# Finite-layer diffusion impedance of a metal-ion electrode

**The result.** A pure metal M stands in a solution of its ions at equilibrium, $\mathrm{M^{n+}}+n\,\mathrm{e^-}\rightleftharpoons \mathrm{M}$. The ions diffuse through a layer of thickness $\delta$, beyond which their concentration is held at $c_b$. Diffusion then contributes, per unit electrode area, the impedance

$$Z_d(\omega)=R_d\,\frac{\tanh s}{s},\qquad R_d=\frac{RT\,\delta}{n^2F^2Dc_b},\qquad s=\delta\sqrt{\frac{i\omega}{D}} .$$

The comments below supply the premises and the steps, and then draw out what the formula contains.

## Comment 1. The premises

1. The electrode is flat and uniformly accessible. The coordinate $x$ runs from the metal surface, $x=0$, into the solution, so the concentration is $c(x,t)$.
2. In $0<x<\delta$ the ions move by diffusion alone, with constant $D$. Migration of the metal ion and the normal velocity of the liquid are set to zero.
3. At $x=\delta$ the concentration is $c_b$ at all times.
4. The electron transfer is fast enough for the Nernst equation to hold at the surface at each instant. Comment 6 relaxes this premise.
5. Activity coefficients are constant, and the metal is pure, with activity 1.
6. The mean state is equilibrium: no current flows, and $c=c_b$ throughout the layer.
7. The potential $E$ is that of the metal against a fixed reference, with the ohmic drop in the solution removed. The current is the faradaic one, without the charging current of the double layer.

The signs are as follows. A current density $j$ is positive when metal dissolves. Oscillating quantities are real parts of complex amplitudes times $e^{i\omega t}$, with $\omega>0$. The impedance is $Z=\hat E/\hat j$. With the other time factor, $e^{-i\omega t}$, each impedance below is replaced by its complex conjugate.

## Comment 2. "Solve the diffusion equation"

Write $c(x,t)=c_b+\mathrm{Re}\,[\hat c(x)e^{i\omega t}]$. Fick's second law, $\partial c/\partial t=D\,\partial^2c/\partial x^2$, becomes

$$i\omega\,\hat c=D\,\hat c'' .$$

With $k=\sqrt{i\omega/D}$, the solutions are combinations of $e^{kx}$ and $e^{-kx}$. The fixed concentration at the outer edge requires $\hat c(\delta)=0$. The combination that vanishes there is proportional to $\sinh k(\delta-x)$. Scaled to the surface amplitude $\hat c_s=\hat c(0)$, it reads

$$\hat c(x)=\hat c_s\,\frac{\sinh k(\delta-x)}{\sinh k\delta}.$$

Differentiation gives the flux of ions from the metal into the solution:

$$\hat N=-D\,\hat c'(0)=Dk\,\hat c_s\coth k\delta .$$

**Why a purely periodic solution suffices.** Take two solutions with the same surface concentration $c(0,t)$ and the same value $c_b$ at $\delta$. Their difference obeys the diffusion equation and vanishes at both ends. It is therefore a sum of terms $\sin(m\pi x/\delta)$ with $m=1,2,\dots$, and Fick's law makes each term decay as $\exp(-m^2\pi^2Dt/\delta^2)$. Whatever the initial profile was, the concentration approaches the periodic solution.

**Why the choice of square root does not matter.** Replacing $s=k\delta$ by $-s$ changes the sign of both $\tanh s$ and $s$. Their quotient is unchanged. In what follows the root with positive real part is taken.

## Comment 3. "Linearise the Nernst equation"

For the reaction as written,

$$E=E^\circ+\frac{RT}{nF}\ln\frac{a_{\rm ion}}{a_{\rm M}} .$$

Purity of the metal sets $a_{\rm M}=1$. Dissolving or depositing M leaves this activity unchanged, so no second diffusion problem arises inside the electrode. With a constant activity coefficient, $\ln a_{\rm ion}$ differs from the logarithm of the surface concentration $c_s$ by a constant. A small change around the mean state therefore obeys

$$\hat E=\frac{RT}{nF}\,\frac{\hat c_s}{c_b}.$$

The denominator is the mean *surface* concentration. It equals the bulk value because the mean current is zero.

If the activity coefficient $\gamma$ depends on $c$, then $d\ln(\gamma c)=\Theta\,dc/c$ with $\Theta=1+d\ln\gamma/d\ln c$. The right-hand side above, and with it $Z_d$, is multiplied by $\Theta$ taken at $c_b$, where $D$ remains the coefficient in Fick's law.

## Comment 4. "Hence the impedance", and where $n^2$ comes from

Each ion that enters the solution leaves $n$ electrons in the metal. Faraday's law in the chosen sign convention is

$$\hat j=nF\hat N=nFDk\,\hat c_s\coth k\delta .$$

Division removes the unknown amplitude $\hat c_s$:

$$Z_d=\frac{\hat E}{\hat j}=\frac{RT}{nFc_b}\cdot\frac{\tanh k\delta}{nFDk}
=\frac{RT\,\delta}{n^2F^2Dc_b}\,\frac{\tanh s}{s}.$$

One factor $n$ belongs to the potential: a given relative change of concentration shifts $E$ by an amount proportional to $1/n$. The other belongs to the current: a given flux carries a charge proportional to $n$.

The sign can be followed without algebra. A rise of $E$ raises $c_s$ above $c_b$, ions then diffuse outward, and this outward flux is a positive current. The slow-limit resistance is therefore positive.

In SI units $c_b$ is in $\mathrm{mol\,m^{-3}}$, and $R_d$ comes out in $\Omega\,\mathrm{m^2}$. The impedance of an electrode of area $A$ is $Z_d/A$.

## Comment 5. A check that uses no oscillation

Let the potential be displaced by a constant $\eta$ from equilibrium. After the transients have decayed, the profile is linear, and

$$j=\frac{nFD(c_s-c_b)}{\delta}=j_L\left(e^{nF\eta/RT}-1\right),\qquad j_L=\frac{nFDc_b}{\delta}.$$

For large negative $\eta$ the current tends to $-j_L$, so $j_L$ is the magnitude of the limiting deposition current. The slope at $\eta=0$ is $dj/d\eta=nFj_L/RT$. Its inverse is

$$\frac{RT}{nFj_L}=\frac{RT\,\delta}{n^2F^2Dc_b}=R_d .$$

This agrees with $Z_d$ at $\omega\to0$, where $\tanh s/s\to1$. It also shows that $R_d$ follows from $T$, $n$ and the limiting current density, without separate knowledge of $D$, $\delta$ and $c_b$.

## Comment 6. "Add the charge-transfer resistance"

Now let the electron transfer have a finite rate. Measure $\eta$ from the equilibrium potential for $c_b$, and take the rate law

$$j=j_0\left[e^{\beta nF\eta/RT}-\frac{c_s}{c_b}\,e^{-(1-\beta)nF\eta/RT}\right].$$

The dissolution term contains no concentration, because the activity of the pure metal is fixed. The two exponents are matched so that $j=0$ reproduces the Nernst equation. To first order in $\eta$ and in $c_s-c_b$,

$$\hat j=j_0\left(\frac{nF\hat\eta}{RT}-\frac{\hat c_s}{c_b}\right),$$

in which $\beta$ has cancelled. Solving for $\hat\eta$ gives

$$\hat\eta=\frac{RT}{nFj_0}\,\hat j+\frac{RT}{nF}\frac{\hat c_s}{c_b}
\quad\Longrightarrow\quad Z_F=R_{ct}+Z_d,\qquad R_{ct}=\frac{RT}{nFj_0}.$$

The series connection is thus a consequence of the linearised rate law. The diffusion term is the same as for fast kinetics. Comparison with Comment 5 gives $R_{ct}/R_d=j_L/j_0$.

If the double layer acts as a separate capacitance $C$ per area, its charging current adds to the faradaic current at the same potential. The interface then has the admittance $i\omega C+1/(R_{ct}+Z_d)$.

## Comment 7. "For small amplitudes": how small?

Return to fast kinetics, and let $\eta=\eta_0\cos\omega t$ with any amplitude. Put $u=nF\eta_0/RT$. The Nernst equation gives

$$\frac{c_s}{c_b}=e^{u\cos\omega t}=I_0(u)+2\sum_{m=1}^{\infty}I_m(u)\cos m\omega t ,$$

where $I_m$ are modified Bessel functions. The diffusion problem is linear in $c-c_b$, so each harmonic of $c_s$ drives its own harmonic of the current. At the fundamental frequency, the concentration amplitude is $2I_1(u)c_b$ in place of the linearised $u\,c_b$. The fundamental current is therefore larger than the linear prediction by the factor

$$\frac{2I_1(u)}{u}=1+\frac{u^2}{8}+\dots$$

at every frequency. The mean of $c_s$ is $I_0(u)c_b$, which exceeds $c_b$. A symmetric potential oscillation thus drives a mean dissolution current $j_L[I_0(u)-1]$, of second order in $u$.

## Comment 8. Real and imaginary parts

Since $\sqrt i=(1+i)/\sqrt2$, one has $s=(1+i)q$ with $q=\delta\sqrt{\omega/2D}$. The identity

$$\tanh\,(1+i)q=\frac{\sinh2q+i\sin2q}{\cosh2q+\cos2q}$$

and division by $(1+i)q$ give

$$\frac{Z_d}{R_d}=\frac{(\sinh2q+\sin2q)-i(\sinh2q-\sin2q)}{2q\,(\cosh2q+\cos2q)} .$$

Because $\sinh2q>2q>\sin2q$ for $q>0$, the imaginary part is negative: the diffusion layer responds capacitively.

**Slow limit.** From $\tanh s=s-s^3/3+\dots$,

$$Z_d\approx R_d\left(1-\frac{i\omega\delta^2}{3D}\right).$$

**Fast limit.** Write $\tanh s=1-2/(e^{2s}+1)$. Since $|e^{2s}|=e^{2q}$, the deviation obeys

$$|\tanh s-1|\le\frac{2}{e^{2q}-1}.$$

As $q$ grows, $Z_d$ tends to $R_d/s$, which is

$$Z_W=\frac{RT}{n^2F^2c_b\sqrt{2D}}\,\frac{1-i}{\sqrt\omega}.$$

The thickness has dropped out. The bound falls to 1 percent at $q=\tfrac12\ln 201$, that is, at $q=$ 2.65.

**The summit of the arc.** $-\mathrm{Im}\,Z_d$ vanishes in both limits. A numerical search between $q=\tfrac12$ and $q=2$ finds a maximum at $\omega\delta^2/D=2q^2=$ 2.541.

The plot below shows $\mathrm{Re}\,Z_d$ and $-\mathrm{Im}\,Z_d$, divided by $R_d$, against $\omega\delta^2/D$, together with the fast limit $Z_W$, whose real and negative imaginary parts are equal. At low frequency the real part levels off at $R_d$ while the imaginary part dies away. Beyond the summit both curves merge into the line of $Z_W$.

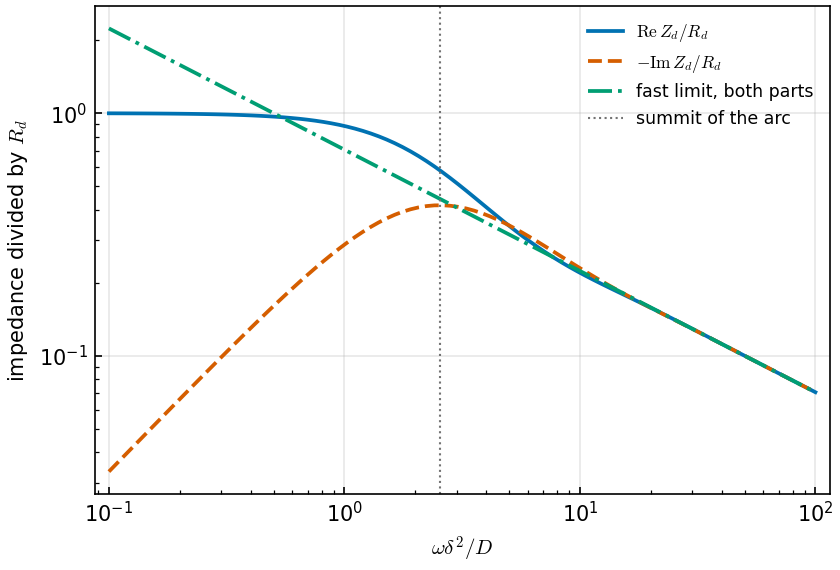

## Comment 9. The same impedance as a chain of RC elements

The formula can be reached a second way, with the flux $\hat N$ taken as given. Use the modes

$$\varphi_m=\cos\frac{\lambda_mx}{\delta},\qquad \lambda_m=\left(m-\tfrac12\right)\pi,\quad m=1,2,\dots$$

They have zero slope at $x=0$, vanish at $x=\delta$, and are mutually orthogonal, with $\int_0^\delta\varphi_m^2dx=\delta/2$. Set $\hat c=\sum_m a_m\varphi_m$. Multiply $i\omega\hat c=D\hat c''$ by $\varphi_m$ and integrate by parts twice. The boundary term at $\delta$ is zero, and the one at the surface is $-D\hat c'(0)=\hat N$. Hence

$$i\omega\frac{\delta}{2}a_m=\hat N-\frac{D\lambda_m^2}{\delta^2}\frac{\delta}{2}a_m .$$

Solving for $a_m$ and summing at $x=0$, where each $\varphi_m=1$, gives

$$\hat c_s=\frac{\hat N\delta}{D}\sum_{m=1}^{\infty}\frac{2}{s^2+\lambda_m^2}
\quad\Longrightarrow\quad
Z_d=\sum_{m=1}^{\infty}\frac{R_m}{1+i\omega\tau_m},$$

$$R_m=\frac{2R_d}{\lambda_m^2},\qquad \tau_m=\frac{\delta^2}{D\lambda_m^2}.$$

Each term is a resistor $R_m$ in parallel with a capacitor $\tau_m/R_m$, and the terms are in series. The capacitors are all equal:

$$\frac{\tau_m}{R_m}=\frac{\delta^2}{2DR_d}=\frac{n^2F^2c_b\delta}{2RT}.$$

After a small current step the potential relaxes through the times $\tau_m$, the longest of which is $\tau_1=4\delta^2/\pi^2D$.

**What a closed outer edge would change.** If ions could not cross $x=\delta$, the condition there would be $\hat c'(\delta)=0$. The profile would be proportional to $\cosh k(\delta-x)$, and $\tanh s/s$ would become $\coth s/s$. For slow oscillations this grows as $1/s^2$, the response of a capacitor. The finite resistance $R_d$ thus expresses the supply of ions at the outer edge.

## Comment 10. "On a rotating disk, insert $\delta$"

A rotating disk has no sharp edge at $\delta$. Take steady laminar flow with normal velocity $v_x=-ax^2$ near the disk, where

$$a=A_K\,\Omega^{3/2}\nu^{-1/2},$$

$\Omega$ is the angular velocity and $\nu$ the kinematic viscosity. For the flow coefficient the model assumes $A_K=$ 0.51. The concentration amplitude then obeys

$$i\omega\hat c-ax^2\hat c'=D\hat c'',\qquad \hat c\to0\ \text{as}\ x\to\infty .$$

**Choice of $\delta$.** At $\omega=0$, one integration gives $\hat c'\propto e^{-x^3/\ell^3}$ with $\ell^3=3D/a$. A second integration gives the profile $\hat c=\hat c_sg(x)$, where

$$g(x)=\frac1\delta\int_x^\infty e^{-y^3/\ell^3}dy,\qquad
\delta=\int_0^\infty e^{-y^3/\ell^3}dy=\Gamma\!\left(\tfrac43\right)\left(\frac{3D}{a}\right)^{1/3}.$$

The surface flux is $D\hat c_s/\delta$. With this $\delta$ the fixed layer reproduces the steady resistance $R_d$ of the convective model.

**What the choice leaves unmatched.** With $p=e^{x^3/\ell^3}$ the equation reads $(p\hat c')'=(i\omega/D)\,p\,\hat c$. Put $\hat c=\hat c_s(g+i\omega g_1)$ to first order in $\omega$, with $g_1=0$ at the surface and at infinity. Then $(pg')'=0$ and $(pg_1')'=pg/D$. Multiply the second equation by $g$, the first by $g_1$, subtract and integrate:

$$\Big[p\,(g\,g_1'-g_1g')\Big]_0^\infty=\frac1D\int_0^\infty p\,g^2dx .$$

The bracket vanishes at infinity and equals $g_1'(0)$ at the surface, so $g_1'(0)=-\frac1D\int_0^\infty pg^2dx$. The flux is

$$\hat N=\hat c_s\left(\frac D\delta+i\omega K\delta\right),\qquad K=\frac1\delta\int_0^\infty p\,g^2dx ,$$

and the impedance is $R_d(1-i\omega K\delta^2/D)$ to first order. For the fixed layer, $p=1$ and $g=1-x/\delta$ give $K=\tfrac13$, in agreement with Comment 8. For the disk, numerical integration gives $K=$ 0.374. At low frequency the fixed layer therefore gives too small a value of $-\mathrm{Im}\,Z_d$, and the convective value is 1.12 times larger.

## Numerical illustration: copper disk in acid copper sulfate

The electrode is copper in 0.25 M $\mathrm{CuSO_4}$ with 1 M $\mathrm{H_2SO_4}$ at 298.15 K, rotating at 10 revolutions per second. The acid is treated as a supporting electrolyte, which is premise 2, and the reaction is taken as $\mathrm{Cu^{2+}}+2e^-\rightleftharpoons\mathrm{Cu}$, so $n=2$. The transport parameters are assumed: $D=$ 600 µm²/s and $\nu=$ 1 mm²/s. The results are those of this model.

- **Layer thickness.** Comment 10 gives $\delta=$ 17.2 µm.
- **Limiting current.** $j_L=nFDc_b/\delta=$ 169 mA/cm².
- **Slow-limit resistance.** With $c_b=$ 250 mol/m³, $R_d=RT\delta/(n^2F^2Dc_b)=$ 0.0761 Ω cm².
- **Longest relaxation time.** $\tau_1=$ 0.199 s.
- **Summit of the arc.** $\omega/2\pi=$ 0.825 Hz.
- **Thickness-free regime.** The 1 percent bound of Comment 8 is reached at 4.56 Hz.

The finite-layer formula gives, at three frequencies:

| $\omega/2\pi$ (Hz) | $\omega\delta^2/D$ | $\mathrm{Re}\,Z_d$ (Ω cm²) | $-\mathrm{Im}\,Z_d$ (Ω cm²) |
|---|---|---|---|
| 0.1 | 0.308 | 0.0752 | 0.00770 |
| 1 | 3.08 | 0.0384 | 0.0312 |
| 10 | 30.8 | 0.00971 | 0.00969 |

For an interfacial amplitude $\eta_0=$ 5 mV, Comment 7 gives $u=$ 0.389. The fundamental current then exceeds its linear value by 1.91 percent.